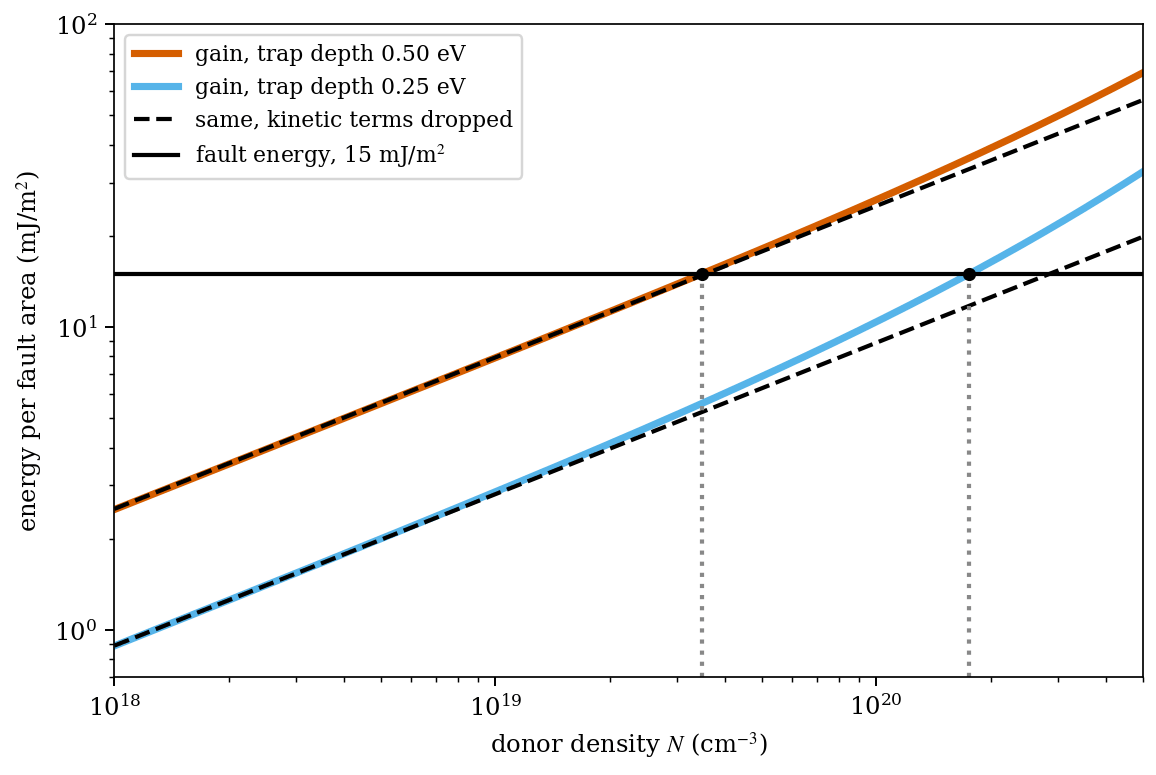

A stacking fault in silicon carbide can trap electrons. In this zero-temperature model, they form a thin charged sheet and every donor is ionized.

1. **Charge.** Trapping $n$ electrons per area leaves positive donors, of density $N$, in layers of thickness proportional to $n/N$ beside the fault.

2. **Barrier.** The field grows as $n$. Field times thickness gives a repelling barrier proportional to $n^2/N$.

3. **Stop.** Trapping ends when the barrier equals the trap depth $\Delta$, so $n\propto\sqrt{N\Delta}$.

4. **Gain.** Each electron gains, on average, two thirds of $\Delta$. The total is

$$G\propto N^{1/2}\Delta^{3/2}.$$

Follow a dashed line across two decades of doping: it climbs exactly one decade.

The solid curves bend above this law at high doping. Crowded bulk electrons carry kinetic energy, and its release outweighs the kinetic energy needed in the trap. The shallower trap feels this extra more strongly.

At fixed gain, the law requires $N\propto\Delta^{-3}$. Doubling the depth should cut the break-even doping eightfold. The dashed lines obey; the black dots are only about five times apart. The right-hand dot is an extrapolation, since its donor layers are barely a nanometre thick.

**Your turn:** where would a 1.0 eV trap break even? Read the left-hand dot's doping and divide by eight: a little over $4\times10^{18}\ \mathrm{cm^{-3}}$.